# Light holes under strain: strong and finite spin–orbit coupling

Many expect biaxial strain to split the valence edge symmetrically: as the heavy hole rises, the light hole falls by the same amount. This is the limit of very large spin–orbit splitting, where the split-off band is too remote to matter. For In₀.₂Ga₀.₈As, a six-state valence model with an assumed spin–orbit splitting of 350 meV allows a comparison with that limit.

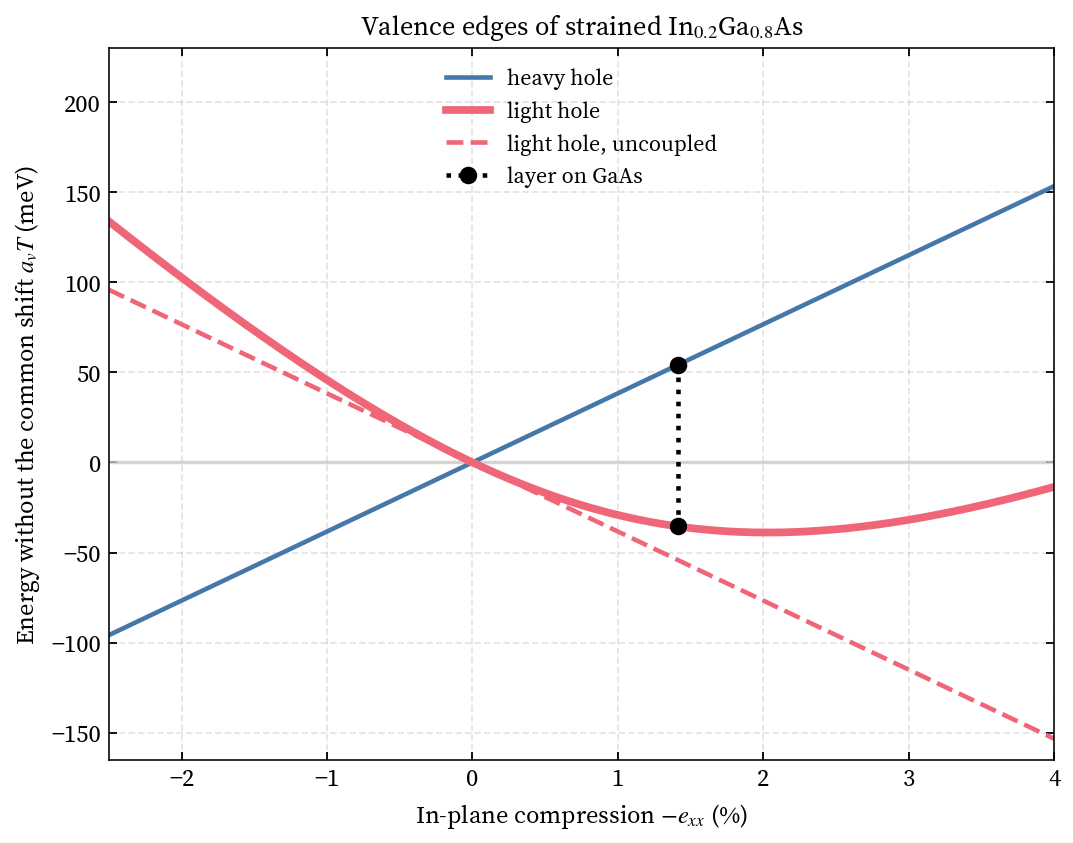

The blue line and the dashed line show the familiar mirror pair. Near zero strain the solid salmon curve follows the dashed one, so the initial slopes carry over. The heavy hole's straight line carries over entirely, because strain does not couple it to the split-off band.

The light hole changes character. Let $S$ be the height of the blue line. Strain moves the $p$-like orbitals $X$ and $Y$ by $+S$ and $Z$, along the growth direction, by $-2S$. If the light hole has a fraction $w$ of $Z$, its slope is

$$\frac{dE}{dS}=(1-w)-2w=1-3w.$$

At zero strain $w=2/3$ and the slope is $-1$. Now find the lowest point of the solid salmon curve: there $w=1/3$, and $X$, $Y$ and $Z$ contribute equally. Further compression *raises* the light hole relative to the mean valence energy.

Between 3% and 4% compression it climbs by about 18 meV while the heavy hole climbs by 38 meV. The average slope is $18/38\approx0.47$, so $w\approx0.18$: little $Z$ remains. On the tensile side the curve is steeper than the dashed line, so there $w$ exceeds $2/3$.

The black dots mark a layer grown coherently on GaAs. It lies before the turning point, yet its splitting is already visibly smaller than the mirror pair predicts. The far right of the plot extrapolates a linear strain model; its lesson is the change of orbital character, not a precise energy.